\section*{Surfactant depletion in a closed resist trench}

\subsection*{General balance}

A trench between two metal-oxide resist lines has width $S$, height $H$ and length $L$. It is filled to the top with rinse of surfactant number concentration $c_0$ and then closed. Premises:
\begin{itemize}
\item All interfaces are bare at closure. Afterwards no liquid or surfactant enters or leaves, and the temperature $T$ is fixed.
\item The liquid--vapour (LV) surface is flat.
\item Floor and sidewalls adsorb alike; the trench ends do not adsorb.
\item Adsorbed layers take up no volume.
\end{itemize}
The liquid volume, wall area (floor included) and free area are
\begin{equation}
V=SHL,\qquad A_w=(2H+S)L,\qquad A_{LV}=SL .
\end{equation}
At equilibrium let $c$ be the dissolved concentration, and $\Gamma_w$, $\Gamma_{LV}$ the adsorbed numbers per area. Conservation of molecules reads $c_0V=cV+\Gamma_wA_w+\Gamma_{LV}A_{LV}$. Divide by $V$:
\begin{equation}\label{eq:balance}
c_0=c+\Gamma_w\left(\frac{2}{S}+\frac{1}{H}\right)+\frac{\Gamma_{LV}}{H}.
\end{equation}

\subsection*{Three-level model}

Take $N=c_0V$ noninteracting molecules with Boltzmann statistics, and one level for each place a molecule can occupy. With $v$ the volume and $a$ the area per state, the levels are:
\begin{itemize}
\item dissolved: energy $0$, degeneracy $V/v$;
\item on a wall: energy $-\varepsilon_w$, degeneracy $A_w/a$;
\item at the free surface: energy $-\varepsilon_{LV}$, degeneracy $A_{LV}/a$.
\end{itemize}
Define the adsorption lengths
\begin{equation}
\ell_i=\frac{v}{a}\,e^{\varepsilon_i/k_BT},\qquad i=w,\ LV .
\end{equation}
The one-molecule partition function is
\begin{equation}
z=\frac{V+\ell_wA_w+\ell_{LV}A_{LV}}{v}=\frac{V}{v}\,D,\qquad
D=1+\ell_w\left(\frac{2}{S}+\frac{1}{H}\right)+\frac{\ell_{LV}}{H}.
\end{equation}
The level probabilities are
\begin{equation}
p_d=\frac{1}{D},\qquad
p_w=\frac{\ell_w}{D}\left(\frac{2}{S}+\frac{1}{H}\right),\qquad
p_{LV}=\frac{\ell_{LV}}{DH}.
\end{equation}
The molecules are independent, so the mean populations are $Np_d$, $Np_w$ and $Np_{LV}$ for any $N$. Divide them by $V$, $A_w$ and $A_{LV}$ respectively:
\begin{equation}\label{eq:solution}
c=\frac{c_0}{D},\qquad \Gamma_w=\ell_wc,\qquad \Gamma_{LV}=\ell_{LV}c .
\end{equation}
Both isotherms are linear. The normalisation $p_d+p_w+p_{LV}=1$, multiplied by $c_0$, is Eq.~\eqref{eq:balance} term by term.

\subsection*{Width dependence}

Separate the part of $D$ that does not depend on $S$:
\begin{equation}\label{eq:width}
c=\frac{c_0}{D_\infty}\,\frac{S}{S+S_*},\qquad
D_\infty=1+\frac{\ell_w+\ell_{LV}}{H},\qquad
S_*=\frac{2\ell_wH}{H+\ell_w+\ell_{LV}} .
\end{equation}
In a wide trench, floor and free surface lower $c$ by the factor $D_\infty$. The sidewalls hold the fraction $2\ell_w/(SD)=S_*/(S+S_*)$ of all molecules, which is one half at $S=S_*$. Since $S_*<2H$, a shallow trench must be narrower than twice its height before the sidewalls hold the majority. As $S\to0$ at fixed $c_0$, $c\sim c_0S/(2\ell_w)$: the rinse is exhausted.

Let $\gamma_0$ be the tension of the bare free surface. Up to terms independent of $A_{LV}$, the free energy is $F=\gamma_0A_{LV}-k_BT\ln(z^N/N!)$. Hence
\begin{equation}
\gamma=\left(\frac{\partial F}{\partial A_{LV}}\right)_{T,N,V,A_w}
=\gamma_0-k_BT\,\Gamma_{LV}
=\gamma_0-\frac{k_BT\,\ell_{LV}c_0}{D}.
\end{equation}
The closed trench keeps the fraction $1/D$ of the tension lowering that a reservoir held at $c_0$ would give.

\subsection*{Numbers}

Take $T=300$~K, $H=20$~nm and $c_0=0.006$~nm$^{-3}$. Assume the model parameters $v/a=1$~nm, $\varepsilon_w=0.12$~eV and $\varepsilon_{LV}=0.10$~eV; the results below belong to this model. Then $\ell_w=104$~nm, $\ell_{LV}=47.9$~nm, $D_\infty=8.58$ and $S_*=24.2$~nm.

\begin{center}
\begin{tabular}{ccccc}
\hline
$S$ (nm) & $D$ & $c/c_0=p_d$ & $p_w$ & $p_{LV}$\\
\hline
80 & 11.2 & 0.090 & 0.696 & 0.214\\
40 & 13.8 & 0.073 & 0.754 & 0.174\\
20 & 19.0 & 0.053 & 0.821 & 0.126\\
10 & 29.3 & 0.034 & 0.884 & 0.082\\
\hline
\end{tabular}
\end{center}

At $S=10$~nm the tension lowering is 0.0406~mN/m, against 1.19~mN/m with a reservoir. To leave $c=0.001$~nm$^{-3}$ in this trench, the rinse must start at $c_0=Dc=0.0293$~nm$^{-3}$.

\subsection*{Comparison with the general statement}

Equation~\eqref{eq:balance} assumes no isotherm. Let $\Gamma_w(c)$ be nondecreasing and positive for $c>0$, and let $\Gamma_{LV}\ge0$. Then Eq.~\eqref{eq:balance} gives $\Gamma_w(c)\le c_0S/2$. For any chosen level $c_1>0$,
\begin{equation}
S<\frac{2\Gamma_w(c_1)}{c_0}\quad\Longrightarrow\quad c<c_1 .
\end{equation}
Exhaustion as $S\to0$ thus holds for every such isotherm. Linear isotherms add the specific form \eqref{eq:width}.

Now let the walls saturate at $\Gamma_m$, with the Langmuir isotherm $\Gamma_w=\ell_wc/(1+Kc)$ and $K=\ell_w/\Gamma_m$. Keep the free surface linear and put $b=1+\ell_{LV}/H$. The balance for the dissolved concentration $c_L$ is
\begin{equation}\label{eq:langmuir}
c_0=b\,c_L+\frac{(D-b)\,c_L}{1+Kc_L}.
\end{equation}
This is the quadratic $bKc_L^2+(D-Kc_0)c_L-c_0=0$, with positive root
\begin{equation}
c_L=\frac{2c_0}{D-Kc_0+\sqrt{(D-Kc_0)^2+4bKc_0}} .
\end{equation}
The right side of Eq.~\eqref{eq:langmuir} lies between $Dc_L/(1+Kc_L)$ and $Dc_L$. Therefore
\begin{equation}
1-\frac{Kc_0}{D}<\frac{c_0/D}{c_L}<1 .
\end{equation}
For an assumed $\Gamma_m=0.5$~nm$^{-2}$, $Kc_0=1.24$. The ratio $(c_0/D)/c_L$ is 0.925 at $S=80$~nm and 0.963 at $S=10$~nm, with lower bounds 0.889 and 0.958. As $S\to0$, $D$ diverges and the bounds meet. The three-level solution \eqref{eq:solution} is the narrow-trench limit of the saturating model.

The curves for linear and Langmuir walls merge as the trench narrows, both falling in proportion to $S$ well below $S_*=24.2$ nm. They show the dissolved fraction against width at $T=300$ K, $H=20$ nm and $c_0=0.006$ nm$^{-3}$, with $\Gamma_m=0.5$ nm$^{-2}$ for the Langmuir walls. In wide trenches the linear result levels off at $1/D_\infty=0.117$, and the saturating walls leave slightly more surfactant in solution.

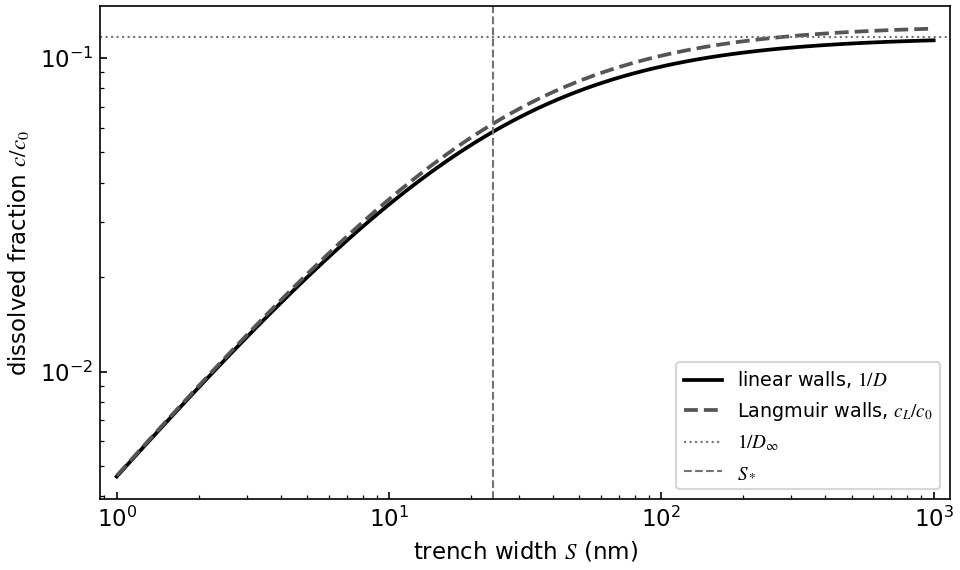

